# Appendix: Kink matrix, its energy derivative and the overlap error of exact muffin-tin orbitals

## 1. Premises and conventions

An electron moves nonrelativistically in a sum of real, spherical, spin-independent wells centred at the sites $\mathbf R$:

$$H=-\nabla^2+V,\qquad V(\mathbf r)=\sum_R v_R(r_R),\qquad r_R=|\mathbf r-\mathbf R| . \tag{1}$$

Units with $\hbar^2/2m=1$ are used until Section 8. Each well vanishes outside its *potential sphere* of radius $s_R$, which fixes the zero of energy. The well is smooth for $0<r\le s_R$ and no more singular than $1/r$ at the origin, and $v_R(s_R)$ denotes its limit from inside. Potential spheres may overlap, and the wells then add. Each site also carries a *hard sphere* of radius $a_R$; the space outside all hard spheres is the *interstitial*. Four further premises are made.

1. **Geometry.** The radii obey $a_R<s_R$ and $s_R+a_{R'}<|\mathbf R-\mathbf R'|$ for $R'\ne R$. The hard spheres are therefore disjoint, and each shell $a_R<r_R\le s_R$ lies in the interstitial.
2. **Channels.** About each site, functions are expanded in real orthonormal spherical harmonics $Y_L$, with $L=(l,m)$. Channels with $l\le l_{\max}$ are *active* and the others *passive*. The product of $v_R$ with the passive components about $R$ is dropped.
3. **Periodicity.** The crystal is treated at one Bloch vector. Site-centred terms are repeated with their Bloch phases, scalar products are integrals over one cell, and matrix indices run over the active channels $RL$ of that cell. Sums over pairs of sites include periodic images.
4. **Energy range.** In the region of energies considered, the boundary-value problem that defines the screened waves in Section 2 has a unique solution, analytic in the energy.

A dot denotes the derivative with respect to the energy $\varepsilon$, and a prime on a radial function denotes $\partial/\partial r$. Site and channel labels are suppressed where a single channel is meant.

## 2. Partial waves and screened spherical waves

The *partial wave* $\phi_{Rl}(\varepsilon,r)$ is the solution, regular at the origin, of

$$\frac{1}{r^2}\left(r^2\phi'\right)'=\left[v_R(r)+\frac{l(l+1)}{r^2}-\varepsilon\right]\phi . \tag{2}$$

The *free wave* $\phi^0_{Rl}(\varepsilon,r)$ solves Eq. (2) with $v_R=0$. It has the value and slope of $\phi$ at $r=s$ and is continued inward to $r=a$. The common normalisation of the two functions and the logarithmic derivative $D$ are fixed by

$$\phi^0(\varepsilon,a)=1,\qquad D(\varepsilon)=a\,\phi^{0\prime}(\varepsilon,a). \tag{3}$$

Let $p$ and $q$ be the free radial solutions with $p(a)=1$, $p'(a)=0$, $q(a)=0$ and $q'(a)=1/a$. Comparing values and slopes at $a$ gives $\phi^0=p+Dq$ in the shell. From here on, $\phi^0$ and $q$ are set to zero for $r<a$, and both $\phi$ and $\phi^0$ are set to zero for $r>s$.

The *screened spherical wave* $\psi_{RL}(\varepsilon,\mathbf r)$ solves $(\nabla^2+\varepsilon)\psi=0$ in the interstitial. Its active components on the hard spheres equal one in its own channel $RL$ and zero in all others, and they are set to zero inside the hard spheres. Its passive components continue smoothly into the hard spheres as regular free solutions. In the shell about $R'$, the active component $L'$ is a free radial solution and hence has the form

$$\left[\psi_{RL}\right]_{R'L'}=p_{R'l'}\,\delta_{R'L',RL}+q_{R'l'}\,S_{R'L',RL}(\varepsilon). \tag{4}$$

Equation (4) defines the *slope matrix* $S$. It is determined by the hard spheres and the energy, since the wells do not enter the definition of $\psi$.

## 3. The kink matrix

The exact muffin-tin orbital of channel $RL$ is

$$\chi_{RL}=\left(\phi_{Rl}-\phi^0_{Rl}\right)Y_L+\psi_{RL}. \tag{5}$$

At the potential sphere the bracket vanishes together with its slope, so $\chi$ is continuous and differentiable there. At its own hard sphere the steps of $-\phi^0$ and $\psi$ cancel by Eq. (3). On every other active channel $\psi$ vanishes at the hard sphere. The orbital is therefore continuous everywhere.

Its radial slope jumps at the hard spheres. In its own channel the slope is $\phi'-D/a+S/a$ just outside and $\phi'$ just inside. In any other active channel it is $S/a$ outside and zero inside. The jump, outside minus inside, in channel $R'L'$ is thus $K_{R'L',RL}/a_{R'}^2$, with the *kink matrix*

$$K_{R'L',RL}=a_{R'}\left(S_{R'L',RL}-D_{Rl}\,\delta_{R'L',RL}\right),\qquad\text{or}\qquad K=a(S-D). \tag{6}$$

Consider a linear combination with coefficient vector $c$:

$$\Psi=\sum_{RL}\chi_{RL}c_{RL}=\Psi^0+\sum_R\Delta_R,$$

$$\Psi^0=\sum_{RL}\psi_{RL}c_{RL},\qquad \Delta_R=\sum_L\left(\phi_{Rl}-\phi^0_{Rl}\right)Y_Lc_{RL}. \tag{7}$$

Equation (4) and $p=\phi^0-Dq$ give the active components of $\Psi^0$ throughout the potential sphere $R$:

$$\left[\Psi^0\right]_{RL}=\phi^0_{Rl}\,c_{RL}+\frac{q_{Rl}}{a_R}\,(Kc)_{RL}. \tag{8}$$

Now apply $H-\varepsilon$ to $\Psi$. Away from the hard-sphere surfaces, $-\nabla^2-\varepsilon$ annihilates $\Psi^0$ and $\phi^0Y_L$, and by Eq. (2) it turns $\phi Y_L$ into $-v_R\phi Y_L$. On those surfaces, $-\nabla^2$ yields minus the jump of slope times a radial delta function. The potential term splits as

$$V\Psi=\sum_R v_R\left(\Psi^0+\Delta_R\right)+\sum_R\sum_{R'\ne R}v_{R'}\Delta_R .$$

By Eq. (8), the active components of $\Psi^0+\Delta_R$ are $\phi c+q\,(Kc)/a$, and the passive ones drop out by premise 2. The terms $v_R\phi$ cancel, leaving

$$(H-\varepsilon)\Psi=\sum_{RL}\left[\frac{v_R\,q_{Rl}}{a_R}-\frac{\delta(r_R-a_R)}{a_R^2}\right]Y_L\,(Kc)_{RL}+\sum_R\sum_{R'\ne R}v_{R'}\Delta_R . \tag{9}$$

No other term can cancel the delta functions, so a solution of the Schrödinger equation requires *kink cancellation*:

$$K(\varepsilon)\,c=0,\qquad \det K(\varepsilon)=0 . \tag{10}$$

This condition removes the whole first sum in Eq. (9). If the potential spheres do not overlap, $v_{R'}$ and $\Delta_R$ have disjoint supports and the second sum vanishes too. The roots of Eq. (10) are then eigenvalues of $H$. If the spheres overlap, Eq. (10) is retained as the definition of the levels, and the second sum is the residual evaluated in Section 6.

## 4. The energy derivative and the norm

Let $y_1$ and $y_2$ solve the same radial equation at a real energy. Differentiating Eq. (2) with respect to $\varepsilon$ shows that $\dot y_2$ obeys that equation with an extra term $-y_2$ on the right. Multiplying by $y_1^*$ and subtracting $\dot y_2$ times the equation for $y_1^*$ gives

$$W=r^2\left(y_1^*\,\dot y_2'-y_1^{*\prime}\,\dot y_2\right),\qquad \frac{dW}{dr}=-r^2y_1^*y_2 . \tag{11}$$

**The logarithmic derivative.** For $y_1=y_2=\phi$, regularity gives $W(0)=0$, so $W(s)=-\int_0^s\phi^2r^2dr$. For $y_1=y_2=\phi^0$, the value $W(s)$ is the same, because the two functions match in value and slope at every energy. At the hard sphere, Eq. (3) gives $\dot\phi^0=0$ and $\dot\phi^{0\prime}=\dot D/a$, so $W(a)=a\dot D$. Integrating Eq. (11) from $a$ to $s$ yields

$$-a\dot D=\int_0^s\phi^2r^2dr-\int_a^s(\phi^0)^2r^2dr\equiv\langle\phi|\phi\rangle-\langle\phi^0|\phi^0\rangle . \tag{12}$$

**The slope matrix.** Let $i$ and $j$ label active channels. In the interstitial $\mathcal I$, the derivative of a screened wave obeys $(\nabla^2+\varepsilon)\dot\psi_j=-\psi_j$. Apply Green's second identity to $\psi_i^*$ and $\dot\psi_j$. The terms on the cell boundary cancel by the Bloch condition, and the outward normal of $\mathcal I$ points into the hard spheres. Hence

$$\int_{\mathcal I}\psi_i^*\psi_j\,d^3r=\sum_{RL}W_{RL}(a_R),$$

where $W_{RL}$ is formed from the $RL$ components of $\psi_i$ and $\psi_j$, and the sum includes passive channels.

In an active channel the boundary value of $\psi_j$ is independent of energy, so $\dot\psi_j$ vanishes on the sphere, while its slope is $\dot S/a$. The boundary values of $\psi_i$ select channel $i$, and the active channels contribute $a_i\dot S_{ij}$. In a passive channel both components are regular, and Eq. (11) gives $W(a)=-\int_0^a y_1^*y_2\,r^2dr$. Moving these terms to the left completes the integral over the whole cell:

$$a_i\dot S_{ij}=\langle\psi_i|\psi_j\rangle . \tag{13}$$

The same identity applied to $\psi_i^*$ and $\psi_j$ has no volume term. The passive terms cancel, because both components are proportional to one regular solution, and what remains is $a_iS_{ij}=(a_jS_{ji})^*$. Thus $K$ is Hermitian at real energy. Adding Eqs. (12) and (13) gives

$$\boxed{\dot K_{ij}=\left(\langle\phi_i|\phi_i\rangle-\langle\phi^0_i|\phi^0_i\rangle\right)\delta_{ij}+\langle\psi_i|\psi_j\rangle .} \tag{14}$$

**The norm.** Let $Kc=0$. By Eq. (8), the active components of $\Psi^0$ in sphere $R$ are then $\phi^0c$. In the expansion of $\langle\Psi|\Psi\rangle$, the terms $2\,\mathrm{Re}\langle\Psi^0|\Delta_R\rangle+\langle\Delta_R|\Delta_R\rangle$ have, in each channel, the radial integrand $|c_{RL}|^2$ times

$$2\phi^0(\phi-\phi^0)+(\phi-\phi^0)^2=\phi^2-(\phi^0)^2 .$$

These terms and $\langle\Psi^0|\Psi^0\rangle$ reproduce Eq. (14), so that

$$\langle\Psi|\Psi\rangle=c^\dagger\dot Kc+\sum_R\sum_{R'\ne R}\langle\Delta_R|\Delta_{R'}\rangle . \tag{15}$$

Without overlap of the potential spheres, $c^\dagger\dot Kc$ is the norm of the kink-free state. The order of the last sum for overlapping spheres is found in Section 6.

## 5. Counting states

Define the Green matrix $g(z)=K(z)^{-1}$ at complex energy $z$. Take a counterclockwise contour that avoids the zeros and poles of $\det K$ and $D$. Assume that the enclosed zeros of $\det K$ are real and that $\dot K$ is positive on the null space at each of them; without overlap, this positivity follows from Eq. (15).

Let the orthonormal columns of a matrix $B$ span the null space at a level $\varepsilon_n$ of degeneracy $\mu$. Near that level, the block of $K$ within the null space is $(z-\varepsilon_n)B^\dagger\dot KB$ to first order. The off-diagonal blocks are of order $z-\varepsilon_n$, and the remaining block is invertible. Block inversion gives

$$g(z)=\frac{B\,(B^\dagger\dot KB)^{-1}B^\dagger}{z-\varepsilon_n}+\text{regular terms}. \tag{16}$$

The residue of $\operatorname{Tr}g\dot K$ at $\varepsilon_n$ is therefore the trace of the $\mu\times\mu$ unit matrix, which is $\mu$.

Further poles come from the normalisation (3). Where the free wave that matches a regular solution has a node at $r=a$, the function $D$ has a pole. Assume that such poles are simple, and that the determinant of $K$ over the other channels is finite and nonzero there. Each channel with a pole then contributes one simple pole factor to $\det K$. Jacobi's formula,

$$\operatorname{Tr}g\dot K=\frac{d}{dz}\ln\det K ,$$

shows that each such channel adds a residue $-1$ that belongs to no level.

The function $\dot D/D$ has the same residue $-1$ at each pole of $D$. It also has residue $+1$ at each zero $z_{Rl,\nu}$ of $D$, counted with multiplicity. Removing the latter defines the *pole term*

$$P_{Rl}(z)=\frac{\dot D_{Rl}(z)}{D_{Rl}(z)}-\sum_\nu\frac{1}{z-z_{Rl,\nu}},$$

where the sum covers the enclosed zeros. By premise 4, $S$ contributes no poles. The residue theorem then gives the number of enclosed levels per spin:

$$\boxed{N=\frac{1}{2\pi i}\oint\left[\operatorname{Tr}g(z)\dot K(z)-\sum_{RL}P_{Rl}(z)\right]dz .} \tag{17}$$

The poles of the bracket are the levels, with their degeneracies as residues, so an extra factor $z$ in the integrand gives the sum of the levels. For a contour that encloses the occupied levels, averaging over the Brillouin zone and doubling for spin gives the electron number and the band energy per cell.

## 6. The overlap error

For a kink-free state, Eq. (9) reduces to its second sum. With $\Psi$ normalised, the expectation value of $H$ exceeds the level $\varepsilon$ by

$$\delta\varepsilon=\langle\Psi|H-\varepsilon|\Psi\rangle=\sum_{\text{pairs}}\int_{\text{lens}}\Psi^*\left(v_{R'}\Delta_R+v_R\Delta_{R'}\right)d^3r . \tag{18}$$

Each pair is counted once, and its *lens* is the intersection of the two potential spheres. Take all potential spheres to have the same radius $s$. For a pair at distance $d$, define the depth $h$ and the relative overlap $\omega$ by

$$h=2s-d=\omega d .$$

Equation (18) is now expanded for small $\omega$.

**The integrand.** Subtracting the free radial equation from Eq. (2) gives, for $u=\phi-\phi^0$ in the shell,

$$u''+\frac{2}{r}u'+\left[\varepsilon-\frac{l(l+1)}{r^2}\right]u=v\,\phi .$$

The matching conditions are $u(s)=u'(s)=0$, so $u''(s)=v(s)\phi(s)$. Taylor's theorem gives

$$\phi(r)-\phi^0(r)=\tfrac12(s-r)^2\,v(s)\,\phi(s)+O\!\left((s-r)^3\right). \tag{19}$$

The factor multiplying $\phi(s)$ is independent of $l$, so the channels can be summed. With Eq. (8) and premise 2, the leading term is $\Delta_R=\tfrac12(s-r_R)^2v_R(s)\Psi^0$.

In the lens, $\Psi$ differs from the smooth function $\Psi^0$ by terms of order $h^2$. The lens has thickness $h$ and a radius of order $\sqrt{hd}$ about the bond midpoint $\mathbf r_c$. Terms linear in the transverse displacement integrate to zero by axial symmetry. Replacing $\Psi^*\Psi^0$ by $|\Psi(\mathbf r_c)|^2$, and the wells by their edge values, therefore changes Eq. (18) by terms at least one order higher in $\omega$ than the integral $J$ of $(s-r_R)^2$ over the lens.

**The lens integral.** A sphere of radius $r$ about $R$ lies inside the potential sphere $R'$ up to a polar angle $\theta$. The law of cosines gives $\cos\theta=(r^2+d^2-s^2)/2rd$. With $x=s-r$, the area of this cap is

$$A=2\pi r^2(1-\cos\theta)=\frac{\pi r}{d}\left[s^2-(d-r)^2\right]=\frac{\pi}{d}(s-x)(h-x)(d+x),$$

for $0\le x\le h$. Use $(s-x)(d+x)=sd+(s-d)x-x^2$, and then $s=d(1+\omega)/2$:

$$J=\int_0^h x^2A\,dx=\frac{\pi}{d}\left[\frac{sd\,h^4}{12}+\frac{(s-d)h^5}{20}-\frac{h^6}{30}\right]=\frac{\pi}{24}d^5\omega^4\left(1+\frac{2\omega}{5}-\frac{\omega^2}{5}\right). \tag{20}$$

Each of the two terms in Eq. (18) contributes $\tfrac12Jv_R(s)v_{R'}(s)|\Psi(\mathbf r_c)|^2+O(\omega^5)$. Their sum is

$$\boxed{\delta\varepsilon=\frac{\pi}{24}\sum_{\text{pairs}}d^5\omega^4\,v_R(s)\,v_{R'}(s)\,|\Psi(\mathbf r_c)|^2+O(\omega^5).} \tag{21}$$

The sum in Eq. (21) is of second order in the step of the wells at their edges and of fourth order in the overlap. For identical wells it contains $v(s)^2$ and is nonnegative for either sign of the step. It is the leading error provided that it is nonzero, which requires $\Psi(\mathbf r_c)$ and both edge values to be nonzero for at least one pair; otherwise the error is of higher order in $\omega$.

The same expression gives the error of the level itself. If $\Phi$ is an eigenfunction of $H$ with eigenvalue $E$, hermiticity gives $(E-\varepsilon)\langle\Phi|\Psi\rangle=\langle\Phi|H-\varepsilon|\Psi\rangle$. For a nondegenerate level at which $\Phi$ and $\Psi$ tend uniformly to the same function as $\omega\to0$, the difference $E-\varepsilon$ thus has the same $\omega^4$ term as Eq. (21).

Finally, the volume of a lens is $\int_0^hA\,dx=\pi d^3\omega^2/4$ to leading order, and $\Delta_R^*\Delta_{R'}$ is of order $\omega^4$ within it. The last sum in Eq. (15) is therefore of order $\omega^6$. Normalising with $c^\dagger\dot Kc=1$ leaves the $\omega^4$ term of Eq. (21) unchanged.

## 7. Full charge density and shear of a bcc lattice

Let $f_n$ be the occupations, including spin and Brillouin-zone weights. The *full charge density* $n(\mathbf r)=\sum_nf_n|\Psi_n(\mathbf r)|^2$ retains all nonspherical components. The total energy per cell is taken as

$$E_{\text{tot}}=\sum_nf_n\varepsilon_n-\int nV\,d^3r+U[n], \tag{22}$$

where $U[n]$ is the electrostatic and exchange-correlation energy of that density. The first two terms stand for the kinetic energy. By Eq. (18), the kinetic energy of $\Psi_n$ is $\varepsilon_n+\delta\varepsilon_n-\int|\Psi_n|^2V\,d^3r$. Equation (22) therefore lies below the energy evaluated directly with the same orbitals by $E_{\text{ov}}=\sum_nf_n\,\delta\varepsilon_n$. In this sum, Eq. (21) brings in the full density at the bond midpoints, $n_c=n(\mathbf r_c)$.

A bcc lattice with cube edge $b$ has the atomic volume $\Omega=b^3/2$ and eight nearest neighbours at $d=\sqrt3\,b/2$, which makes four pairs per atom. Assume that $v(s)$ and $n_c$ are nonzero and that $2s<b$, so that second neighbours do not overlap. To leading order,

$$E_{\text{ov}}=\frac{\pi}{6}\,d^5\omega^4\,v(s)^2n_c=\frac{\pi}{6}\,d\,h^4\,v(s)^2n_c . \tag{23}$$

Now stretch the cube axes by the factors $e^{\eta}$, $e^{-\eta}$ and $1$, which conserves the volume. To second order in $\eta$, the elastic energy per atom is

$$\Omega\left(C_{11}-C_{12}\right)\eta^2=2\Omega C'\eta^2,\qquad C'=\tfrac12\left(C_{11}-C_{12}\right). \tag{24}$$

The eight bonds remain equivalent, with length

$$d(\eta)=\frac b2\sqrt{1+2\cosh2\eta}=d\left(1+\tfrac23\eta^2+\dots\right).$$

Hold $s$ fixed during the strain. The depth then decreases by $\tfrac23d\eta^2$, and $h^4$ is multiplied by $1-8\eta^2/(3\omega)$ to second order in $\eta$.

Assume that $v(s)$ and $n_c$ depend smoothly on $\eta$. They are even in $\eta$, because reversing its sign interchanges two cube axes. Their relative changes, like that of $d$, are of order $\eta^2$ without a factor $1/\omega$, and so enter one order higher in $\omega$. The error $-E_{\text{ov}}$ of the total energy consequently rises by $8E_{\text{ov}}\eta^2/(3\omega)$. Equating this to $2\Omega\,\delta C'\eta^2$ and using $\Omega=4d^3/(3\sqrt3)$ gives the leading error of the shear modulus:

$$\delta C'=\frac{4E_{\text{ov}}}{3\omega\Omega}=\frac{\pi}{2\sqrt3}\,d^2\omega^3\,v(s)^2n_c . \tag{25}$$

At fixed sphere radius, the overlap error makes the lattice too stiff against this shear. It enters the modulus as $\omega^3$, one power lower than it enters the energy.

## 8. Numerical illustration: the shear modulus of bcc Mo

In ordinary units, Eq. (23) and the last member of Eq. (25) are multiplied by $2m/\hbar^2$, with $m$ the electron mass. The compiled room-temperature values for bcc Mo listed by Blaschke are $C_{11}$ = 463.7 GPa and $C_{12}$ = 157.8 GPa. They give $C'$ = 153 GPa, which serves as the scale for the error.

The error is evaluated for a model bcc crystal with three assumed parameters: a cube edge $b$ = 0.32 nm, a well step $v(s)$ = −3 eV and a midpoint density $n_c$ = 300 nm$^{-3}$. The errors below are those of this model.

The bond length is $d$ = 0.277 nm. The Wigner–Seitz radius, defined by $4\pi w^3/3=\Omega$, is $w$ = 0.158 nm. The choice $s=w$ gives $\omega$ = 0.137 and leaves second neighbours without overlap. Hard spheres with an assumed ratio $a/w$ = 0.7 satisfy premise 1 for every row of the table, which lists the leading terms (23) and (25).

| $\omega$ | $s/w$ | $E_{\text{ov}}$ (meV per atom) | $\delta C'$ (GPa) | $\delta C'/C'$ (%) |
|---|---|---|---|---|
| 0.050 | 0.923 | 0.379 | 0.0989 | 0.065 |
| 0.100 | 0.967 | 6.07 | 0.791 | 0.52 |
| 0.137 | 1 | 21.4 | 2.04 | 1.3 |

At a strain $\eta$ = 0.01, Eq. (24) with the modulus of Mo and the model's atomic volume gives a shear energy of 3.13 meV per atom. For $s=w$, the overlap error $E_{\text{ov}}$ is larger than this energy by a factor of 6.8. Its strain-independent part cancels in the energy difference, and the part that remains is $2\Omega\,\delta C'\eta^2$ = 0.042 meV per atom. By the cubic law (25), the model's error in $C'$ stays below a fraction 0.01 of the modulus of Mo for overlaps below $\omega$ = 0.125.

The cancellation in the energy difference is shown in the figure, where the leading terms $E_{\text{ov}}$ and $2\Omega\,\delta C'\eta^2$ are divided by the shear energy at $\eta$ = 0.01 and plotted against $\omega$, with $b$, $v(s)$ and $n_c$ held at their assumed values. On the logarithmic axes the whole error rises with slope 4 and exceeds the shear energy well before $s=w$. The strain-dependent part, whose ratio to the shear energy is $\delta C'/C'$, rises with slope 3 and reaches only 1.3% at $s=w$.

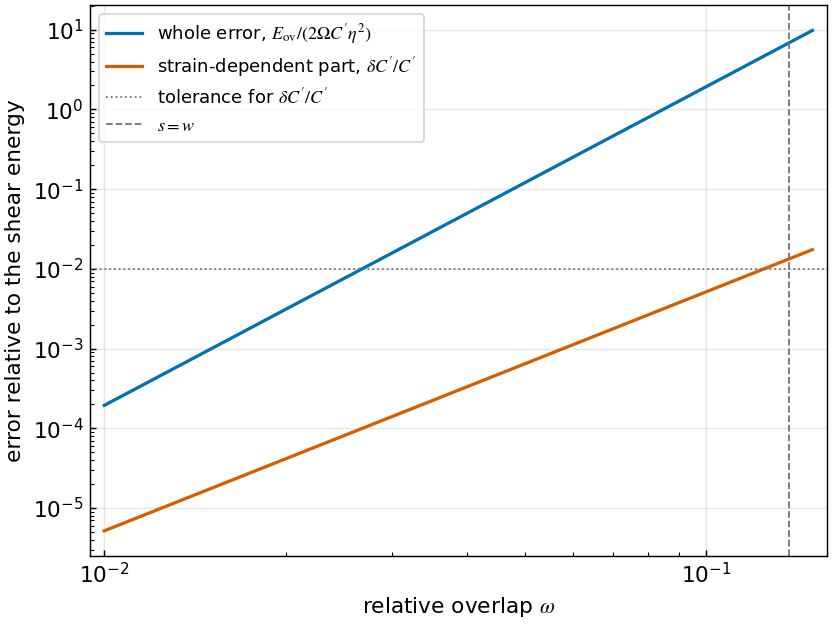

